# Appendix A. Residual hydride pressure over silicon and germanium

## Premises and conventions

Let M stand for Si or Ge. In the chlorine-free limit of the Si–Ge–H–Cl system, consider one solid element at a time in contact with hydrogen and with its own tetrahydride. The reaction is written in the direction that forms the hydride,

$$\mathrm{M(s)}+2\,\mathrm{H_2(g)}\rightleftharpoons\mathrm{MH_4(g)},\tag{A1}$$

and the equilibrium constant $K$ and all standard reaction quantities refer to this direction. Three premises hold throughout.

1. The gas is an ideal mixture of H₂ and MH₄ and contains no other species.
2. The solid is the pure, unstrained element. It grows or dissolves at a flat surface, is not used up, and has a molar chemical potential $\mu_s$ that depends on temperature alone.
3. The temperature $T$ and the total pressure $P$ are uniform and constant.

The standard pressure is $p_0$ = 100 kPa, $R$ is the gas constant and $N_A$ is the Avogadro constant. The *feed* is the gas before it meets the solid. Its hydride mole fraction is $x_f$, and its hydride partial pressure is $p_{\rm feed}=x_fP$. The *yield* $Y$ is the net amount of M added to the solid divided by the amount of MH₄ fed, so a negative yield means that solid is lost.

## Problem 1. The residual pressure

A closed portion of gas initially contains $n_1^0$ moles of MH₄ and $n_2^0$ moles of H₂, and it touches $n_s^0$ moles of solid. Show that the Gibbs energy has a single minimum as a function of the extent $\xi$ of reaction (A1), and find the hydride pressure there. Show that this pressure does not depend on the choice of $p_0$.

**Solution.** At extent $\xi$ the amounts of hydride, of hydrogen and of gas in total are

$$n_1=n_1^0+\xi,\qquad n_2=n_2^0-2\xi,\qquad n=n_1^0+n_2^0-\xi .$$

The partial pressures are $p_{\rm MH_4}=n_1P/n$ and $p_{\rm H_2}=n_2P/n$. An ideal gas component has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p_0)$, so

$$G=(n_s^0-\xi)\mu_s+n_1\left[\mu_1^\circ+RT\ln\frac{n_1P}{np_0}\right]+n_2\left[\mu_2^\circ+RT\ln\frac{n_2P}{np_0}\right].$$

When $G$ is differentiated, the terms that come from the logarithms add up to $RT(dn_1+dn_2-dn)=0$. What remains is

$$\frac{dG}{d\xi}=\Delta G^\circ+RT\ln\frac{p_{\rm MH_4}\,p_0}{p_{\rm H_2}^2},\qquad \Delta G^\circ=\mu_1^\circ-2\mu_2^\circ-\mu_s .\tag{A2}$$

The argument of the logarithm equals $n_1np_0/(n_2^2P)$, and a second differentiation gives

$$\frac{d^2G}{d\xi^2}=RT\left(\frac1{n_1}+\frac4{n_2}-\frac1n\right)=RT\,\frac{(2n_1+n_2)^2}{n_1n_2n}>0 .$$

The slope (A2) therefore rises monotonically, from $-\infty$ where the hydride is exhausted to $+\infty$ where the hydrogen is exhausted. It has one zero, which is the minimum of $G$, and both gases are present there. With $K=\exp(-\Delta G^\circ/RT)$, the hydride pressure at the minimum is the residual pressure

$$p_{\rm eq}=K\,\frac{p_{\rm H_2}^2}{p_0}.\tag{A3}$$

The square comes from the two H₂ molecules in (A1). The amount of solid does not appear, because $\mu_s$ does not depend on it.

For a gas of any composition, let $p_{\rm eq}$ denote the value of (A3) at the prevailing hydrogen pressure. Equation (A2) then defines the supersaturation

$$\Delta\mu\equiv\frac{dG}{d\xi}=RT\ln\frac{p_{\rm MH_4}}{p_{\rm eq}},\tag{A4}$$

which is the Gibbs energy released per mole of solid deposited. By the second law, $G$ does not increase in a spontaneous change at constant $T$ and $P$. Solid is thus deposited when $p_{\rm MH_4}>p_{\rm eq}$ and dissolved when $p_{\rm MH_4}<p_{\rm eq}$, and the extent moves toward the minimum without passing it.

If the standard pressure is changed to $p_0'$, each gas acquires an extra term $RT\ln(p_0'/p_0)$ in its standard potential. The reaction forms one gas molecule and consumes two, so $\Delta G^\circ$ changes by $-RT\ln(p_0'/p_0)$ and $K'=Kp_0'/p_0$. The ratio $K/p_0$, and with it $p_{\rm eq}$, is unchanged.

## Problem 2. Temperature dependence for two model solids

Take the standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ to be independent of temperature over the interval used. Define two model systems by the following assumed parameters.

| Model | Assumed $\Delta H^\circ$ (kJ/mol) | Assumed $\Delta S^\circ$ (J/(mol K)) | Interval used (°C) |
|---|---|---|---|
| Si, SiH₄ | 20 | −100 | 600 to 1000 |
| Ge, GeH₄ | 80 | −100 | 600 to 800 |

Every number below that depends on these parameters belongs to the models. Find $K(T)$, decide whether heating raises or lowers the residue, and evaluate the residue under 1 atm of hydrogen.

**Solution.** From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$,

$$K(T)=\exp\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right).\tag{A5}$$

At fixed hydrogen pressure, (A3) makes $p_{\rm eq}$ proportional to $K$, so

$$\left(\frac{\partial\ln p_{\rm eq}}{\partial T}\right)_{p_{\rm H_2}}=\frac{\Delta H^\circ}{RT^2}.\tag{A6}$$

Both models have $\Delta H^\circ>0$, and heating raises their residues. The same sign puts $K$ below $\exp(\Delta S^\circ/R)$, which is 5.98 × 10⁻⁶ for both. With $p_{\rm H_2}$ = 1 atm = 101.325 kPa, equations (A5) and (A3) give the following values.

| Model | Temperature (°C) | $K$ | $p_{\rm eq}$ (Pa) |
|---|---|---|---|
| Si | 600 | 3.80 × 10⁻⁷ | 0.0391 |
| Si | 800 | 6.36 × 10⁻⁷ | 0.0653 |
| Si | 1000 | 9.04 × 10⁻⁷ | 0.0928 |
| Ge | 600 | 9.79 × 10⁻¹¹ | 1.01 × 10⁻⁵ |
| Ge | 800 | 7.63 × 10⁻¹⁰ | 7.84 × 10⁻⁵ |

## Problem 3. Composition at fixed total pressure

In (A3) the hydrogen pressure is that of the equilibrated gas, whereas premise 3 fixes the total pressure. Find the equilibrium mole fraction $x_e$ of the hydride in terms of $P$, and bound it for small $K$.

**Solution.** Insert $p_{\rm eq}=x_eP$ and $p_{\rm H_2}=(1-x_e)P$ into (A3):

$$x_e=\kappa(1-x_e)^2,\qquad \kappa\equiv\frac{KP}{p_0}.\tag{A7}$$

This is the quadratic $\kappa x_e^2-(1+2\kappa)x_e+\kappa=0$. Its two roots are positive and distinct, and their product is 1, so the smaller root is the one that lies between 0 and 1:

$$x_e=\frac{2\kappa}{1+2\kappa+\sqrt{1+4\kappa}}=\frac{s-1}{s+1},\qquad s\equiv\sqrt{1+4\kappa}.\tag{A8}$$

The second form follows on substituting $\kappa=(s^2-1)/4$. The feed does not enter (A8). Gases with different initial hydride contents therefore reach the same composition over the same solid at the same $T$ and $P$.

Since $(1-x_e)^2<1$, equation (A7) gives $x_e<\kappa$. Since $(1-x_e)^2>1-2x_e>1-2\kappa$, it also gives a lower bound. Together,

$$\kappa(1-2\kappa)<x_e<\kappa .\tag{A9}$$

Replacing $p_{\rm H_2}$ by $P$ in (A3) thus gives a residue $\kappa P$ that is too high by less than the fraction $2\kappa$ of itself.

## Problem 4. The equilibrium yield of any feed

One mole of feed with hydride fraction $x_f$ is brought to equilibrium with the solid. Find the amount of solid deposited and the yield, allowing for the change in the amount of gas.

**Solution.** The solid takes up no hydrogen, so the number of H atoms in the gas is conserved. One mole of gas with hydride fraction $x$ contains $2(1-x)+4x=2(1+x)$ moles of H atoms. The mole of feed therefore becomes

$$n=\frac{1+x_f}{1+x_e}$$

moles of equilibrated gas. The amount of M in the gas changes from $x_f$ to $nx_e$, and the difference is the amount $\nu$ deposited per mole of feed:

$$\nu=x_f-\frac{x_e(1+x_f)}{1+x_e}=\frac{x_f-x_e}{1+x_e}.\tag{A10}$$

For $x_f>0$ the yield is $Y=\nu/x_f$, so that

$$Y=\frac{1-x_e/x_f}{1+x_e},\qquad 1-Y=\frac{x_e}{x_f}\,\frac{1+x_f}{1+x_e}.\tag{A11}$$

The yield is positive for $x_f>x_e$, zero for $x_f=x_e$ and negative for $x_f<x_e$, in agreement with the sign of (A4) in the feed. It is below 1 for every $K>0$. By Problem 1 the extent does not pass its equilibrium value, so for $x_f>x_e$ equation (A11) is an upper bound on the yield reached in any contact time.

## Problem 5. The yield in excess hydrogen

Define excess hydrogen by the two conditions $x_f\ll1$ and $\kappa\ll1$. Reduce (A11) to this limit and bound the error. Find the feed pressure needed to reach a prescribed yield $Y_*<1$.

**Solution.** By (A3), the ratio of the two mole fractions is

$$\frac{x_e}{x_f}=\frac{p_{\rm eq}}{p_{\rm feed}}=\frac{Kp_{\rm H_2}^2}{p_0\,p_{\rm feed}} .$$

By (A9), the condition $\kappa\ll1$ makes $x_e\ll1$. The factor $1/(1+x_e)$ in (A11) then tends to 1, and the hydrogen pressure tends to $P$. The yield becomes

$$\boxed{\,Y_0=1-\frac{K\,p_{\rm H_2}^2}{p_0\,p_{\rm feed}}\,}\tag{A12}$$

with $p_{\rm H_2}=P$, or equivalently $Y_0=1-\kappa/x_f$.

To bound the error, divide the unconverted fraction in (A11) by $1-Y_0=\kappa/x_f$ and use (A7):

$$\frac{1-Y}{1-Y_0}=(1+x_f)\,\frac{(1-x_e)^2}{1+x_e}.$$

The last factor is less than 1. It is greater than $1-3x_e$, because

$$\frac{(1-x_e)^2}{1+x_e}=1-3x_e+\frac{4x_e^2}{1+x_e}.\tag{A13}$$

With $x_e<\kappa$ it follows that

$$1-3\kappa<\frac{1-Y}{1-Y_0}<1+x_f .\tag{A14}$$

The two conditions that define excess hydrogen thus limit the error on its two sides.

According to (A12), the hydride pressure left in the gas is the same for every feed, and the unconverted fraction is inversely proportional to $p_{\rm feed}$. At fixed $p_{\rm feed}$ this fraction grows as $P^2$. At fixed mole fraction $x_f$ it grows as $P$, since $p_{\rm feed}$ then rises with the total pressure. The requirement $Y_0\ge Y_*$ is met when

$$p_{\rm feed}\ge\frac{Kp_{\rm H_2}^2}{p_0\,(1-Y_*)}.\tag{A15}$$

For $Y_*=0$ this is the threshold of deposition, $p_{\rm feed}=p_{\rm eq}$.

## Problem 6. Loss of solid to pure hydrogen

Pure hydrogen flows at the molar rate $\Phi$ over a surface of area $A$, and the solid contains $\rho$ atoms per unit volume. Treat each portion of the stream as a closed portion of gas in the sense of Problem 1. Find the amount of solid removed per mole of hydrogen at equilibrium, and an upper bound on the mean speed at which the surface recedes.

**Solution.** Put $x_f=0$ in (A10). The amount removed per mole of hydrogen fed is $\ell=-\nu$, and with (A8)

$$\ell=\frac{x_e}{1+x_e}=\frac{s-1}{2s}=\frac12\left(1-\frac1{\sqrt{1+4\kappa}}\right).\tag{A16}$$

For $\kappa\to\infty$ this tends to 1/2, the value at which all the hydrogen is bound as MH₄. By (A7), $\ell/\kappa=(1-x_e)^2/(1+x_e)$, so (A13) gives

$$\kappa(1-3\kappa)<\ell<\kappa .$$

In excess hydrogen each mole of H₂ therefore carries away $\kappa=KP/p_0$ moles of solid.

A stream that leaves at equilibrium removes $N_A\Phi\ell$ atoms per unit time, and a layer of unit thickness contains $\rho A$ atoms. The mean speed of recession is then $N_A\Phi\ell/(\rho A)$. A stream that leaves before it reaches equilibrium removes less. Since $\ell<\kappa$, the speed in either case is below

$$v_{\max}=\frac{N_A\Phi\kappa}{\rho A}=\frac{N_A\Phi}{\rho A}\,\frac{KP}{p_0},\tag{A17}$$

and an equilibrated stream comes within the fraction $3\kappa$ of this bound. The number $\kappa$ that sets the unconverted hydride in (A12) thus also sets the loss of solid to pure hydrogen.

## Problem 7. A stream with finite contact

Add the following premises. Hydrogen is in excess, so that $\Phi$ and $p_{\rm H_2}=P$ are constant along the stream. The gas is mixed across the stream and is not mixed along it. The net molar flux onto the solid is

$$j=\frac{k\,p_{\rm MH_4}}{RT}-j_r,$$

where the transfer velocity $k$ and the reverse flux $j_r$ are uniform over the surface and independent of the hydride pressure. Find the yield, the mean growth speed and the mean speed of loss in pure hydrogen.

**Solution.** At equilibrium the net flux vanishes. This fixes $j_r=kp_{\rm eq}/(RT)$, and with $p_{\rm MH_4}=xP$ and $p_{\rm eq}=\kappa P$ the flux is

$$j=\frac{kP}{RT}\,(x-\kappa).$$

Let $a$ be the area that the gas has passed, running from 0 to $A$. The hydride balance $\Phi\,dx/da=-j$, with $x=x_f$ at the inlet, has the solution

$$x(a)=\kappa+(x_f-\kappa)\,e^{-Da/A},\qquad D\equiv\frac{kPA}{\Phi RT}.$$

The dimensionless number $D$ compares the transfer volume per unit time, $kA$, with the volume flow $\Phi RT/P$. The stream deposits $\Phi\,[x_f-x(A)]$ moles per unit time, so its yield is

$$Y_D=Y_0\left(1-e^{-D}\right).\tag{A18}$$

The yield is the product of the equilibrium factor (A12) and a contact factor between 0 and 1. The growth speed averaged over the surface is

$$\bar v=\frac{N_A\Phi}{\rho A}\,(x_f-\kappa)\left(1-e^{-D}\right).\tag{A19}$$

It changes sign at $x_f=\kappa$ for every $k>0$. For pure hydrogen, $x_f=0$, the surface recedes at the mean speed

$$v_{\rm loss}=v_{\max}\left(1-e^{-D}\right).\tag{A20}$$

For $D\gg1$ this approaches the bound (A17), which is proportional to the flow. For $D\ll1$ it approaches $v_{\max}D=N_Akp_{\rm eq}/(\rho RT)$, which is independent of the flow.

Now compare growth from a feed with $x_f>\kappa$ and loss to pure hydrogen at the same $T$, $P$, $\Phi$ and $A$. Dividing (A20) by (A19) gives

$$\frac{v_{\rm loss}}{\bar v}=\frac{\kappa}{x_f-\kappa}=\frac{1-Y_0}{Y_0}.\tag{A21}$$

The transfer velocity, the flow, the area and the atom density cancel in this ratio.

## Problem 8. Germane over germanium

Hydrogen at $P$ = 1 atm carries germane at a mole fraction of 10⁻⁴ over the model germanium of Problem 2, held at 600 °C. The flow is $\Phi$ = 0.04 mol/s, the area is $A$ = 700 cm², and the assumed atom density is $\rho$ = 4 × 10²² cm⁻³. Find the residue, the unconverted fraction at equilibrium and the bound on the loss to pure hydrogen. Compare the residue with that of the model silicon at the same temperature and pressure.

**Solution.** Problems 1 and 3 to 7 use the stoichiometry (A1) and the stated premises, and none of their steps depends on which element M is. Hence

$$p_{\rm GeH_4}=K_{\rm Ge}\frac{p_{\rm H_2}^2}{p_0},\qquad Y_0=1-\frac{K_{\rm Ge}\,p_{\rm H_2}^2}{p_0\,p_{\rm feed}},$$

where $K_{\rm Ge}$ is the constant of $\mathrm{Ge}+2\,\mathrm{H_2}\rightleftharpoons\mathrm{GeH_4}$. At $T$ = 873.15 K the model has $K_{\rm Ge}$ = 9.79 × 10⁻¹¹, and the residue is 1.01 × 10⁻⁵ Pa. The feed pressure is 10.1 Pa, so the unconverted fraction is $1-Y_0$ = 9.92 × 10⁻⁷.

With the germane turned off, each mole of hydrogen removes at most $\kappa$ = 9.92 × 10⁻¹¹ moles of solid. Equation (A17) gives $v_{\max}$ = 8.54 × 10⁻⁴ pm/s.

At equal temperature and hydrogen pressure, the two residues are in the ratio of their constants. By (A5),

$$\frac{p_{\rm GeH_4}}{p_{\rm SiH_4}}=\frac{K_{\rm Ge}}{K_{\rm Si}}=\exp\left(\frac{\Delta S^\circ_{\rm Ge}-\Delta S^\circ_{\rm Si}}{R}-\frac{\Delta H^\circ_{\rm Ge}-\Delta H^\circ_{\rm Si}}{RT}\right).$$

The assumed entropies are equal, so the enthalpy difference sets the ratio, which is 2.57 × 10⁻⁴ at 600 °C. The model with the larger reaction enthalpy has the smaller residue and, by (A6), the steeper temperature dependence. Heating from 600 °C to 800 °C multiplies the germane residue by 7.80 and the silane residue by 1.67.

## Problem 9. Silane epitaxy at 1000 °C in 1 atm of hydrogen

Hydrogen at a total pressure of 1 atm carries silane at a mole fraction $x_f$ = 10⁻³ over the model silicon of Problem 2, held at 1000 °C. The flow and the area are those of Problem 8. The assumed atom density is $\rho$ = 5 × 10²² cm⁻³, and the assumed transfer velocity is $k$ = 5 cm/s.

(a) Find the residual silane pressure and the equilibrium yield, and check the excess-hydrogen formula against the full balance.

(b) Follow the yield as the feed is diluted, and find the feed needed for a yield of 99 %.

(c) Find the effect of raising or lowering $\Delta G^\circ$ by 10 kJ/mol.

(d) Find the growth speed, and the thickness lost during 600 s in pure hydrogen.

**Solution.** (a) At $T$ = 1273.15 K the model has $\Delta G^\circ$ = 147.3 kJ/mol. Hence $K$ = 9.04 × 10⁻⁷ and $\kappa$ = 9.16 × 10⁻⁷. Both $x_f$ and $\kappa$ are much less than 1, so hydrogen is in excess. Equation (A3) gives the residue $p_{\rm SiH_4}$ = 0.0928 Pa, against a feed pressure $p_{\rm feed}$ = 101 Pa. By (A12) the equilibrium yield is $Y_0$ = 99.908 %.

The unconverted fraction is 9.1583 × 10⁻⁴ from (A12) and 9.1674 × 10⁻⁴ from the full balance (A11). The second exceeds the first by the fraction 9.972 × 10⁻⁴, which is below $x_f$, as (A14) requires.

(b) The residue stays fixed as the feed is diluted. The table lists the yield from (A12) and the supersaturation of the feed from (A4), which is $\Delta\mu=RT\ln\{x_f/[\kappa(1-x_f)^2]\}$.

| $x_f$ | $p_{\rm feed}$ (Pa) | $Y_0$ (%) | $\Delta\mu$ (kJ/mol) |
|---|---|---|---|
| 10⁻³ | 101 | 99.91 | 74.1 |
| 10⁻⁴ | 10.1 | 99.08 | 49.7 |
| 10⁻⁵ | 1.01 | 90.84 | 25.3 |
| 2 × 10⁻⁶ | 0.203 | 54.21 | 8.3 |
| 5 × 10⁻⁷ | 0.0507 | -83.17 | -6.4 |

By (A15), a yield of 99 % requires a feed pressure of at least 9.28 Pa, which is a mole fraction of 9.16 × 10⁻⁵.

In the last row the feed pressure is below the residue, so the gas removes silicon although it contains silane. This feed is in equilibrium with the solid at the temperature $T_c$ at which $x_e=x_f$. Combining (A5) with (A7) gives

$$T_c=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln\dfrac{x_f\,p_0}{(1-x_f)^2P}} .$$

The value is 964 K, or 691 °C, which lies inside the interval of the model. Within that interval the feed deposits silicon below $T_c$ and removes it above $T_c$.

The feed fraction $x_f$ is varied in the plot, which shows the equilibrium yield (A12) over the model silicon at $P$ = 1 atm for 600, 800 and 1000 °C. Each curve lies close to complete conversion for $x_f\gg\kappa$ and passes through zero at $x_f=\kappa$, a threshold that heating moves from 3.85 × 10⁻⁷ at 600 °C to 9.16 × 10⁻⁷ at 1000 °C. The marked feed, $x_f$ = 5 × 10⁻⁷, has a positive yield at the lowest temperature and removes silicon at the other two.

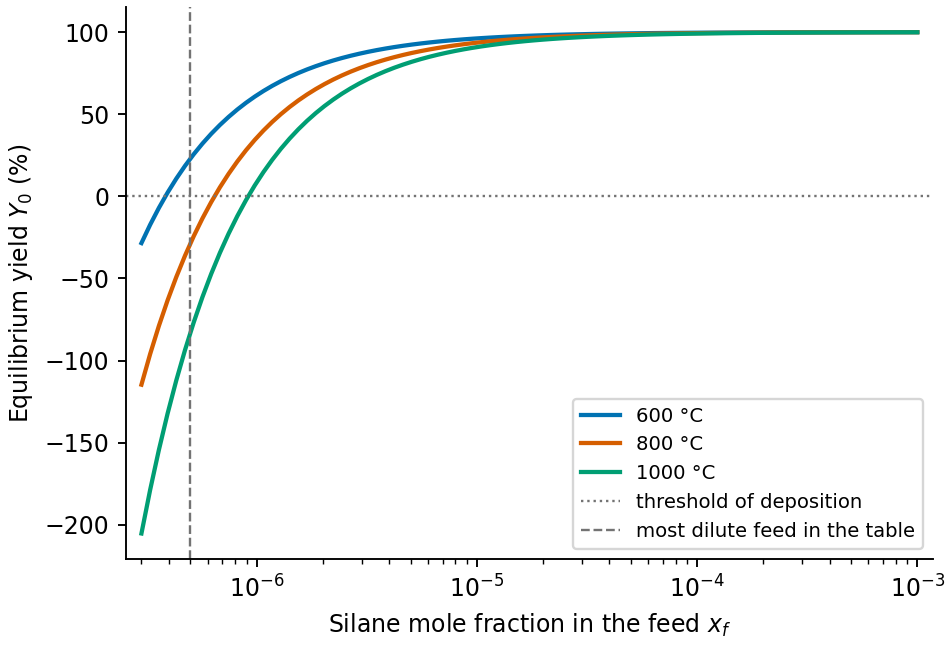

(c) A change $\delta$ in $\Delta G^\circ$ multiplies $K$ by $\exp(-\delta/RT)$. The residue, the unconverted fraction $1-Y_0$ and the speed $v_{\max}$ are each proportional to $K$ and change by the same factor. Lowering $\Delta G^\circ$ by 10 kJ/mol multiplies them by 2.57, and raising it by that amount divides them by 2.57. For the feed of part (a), the equilibrium yield becomes 99.764 % and 99.964 %, respectively.

(d) Return to the original $\Delta G^\circ$ and to the feed of part (a). For a stream that reaches equilibrium, $D\to\infty$, equation (A19) gives a mean growth speed of 6.88 nm/s. The assumed transfer velocity gives $D$ = 0.838 and a contact factor $1-e^{-D}$ = 0.567. The yield (A18) is then 56.7 %, and the mean growth speed is 3.90 nm/s. The shortfall from complete conversion due to finite contact, $Y_0-Y_D$ = 0.432, is more than a hundred times the shortfall $1-Y_0$ due to the residue.

With the silane turned off, (A17) bounds the mean speed of recession by $v_{\max}$ = 6.30 pm/s. In 600 s the model silicon therefore loses at most 3.78 nm, whatever the rate law. With the assumed transfer velocity, (A20) gives a speed of 3.58 pm/s and a loss of 2.15 nm. By (A21), the ratio of the loss speed to the growth speed is 9.17 × 10⁻⁴ for every transfer velocity, so 600 s in pure hydrogen removes the thickness that the silane feed deposits in 0.550 s.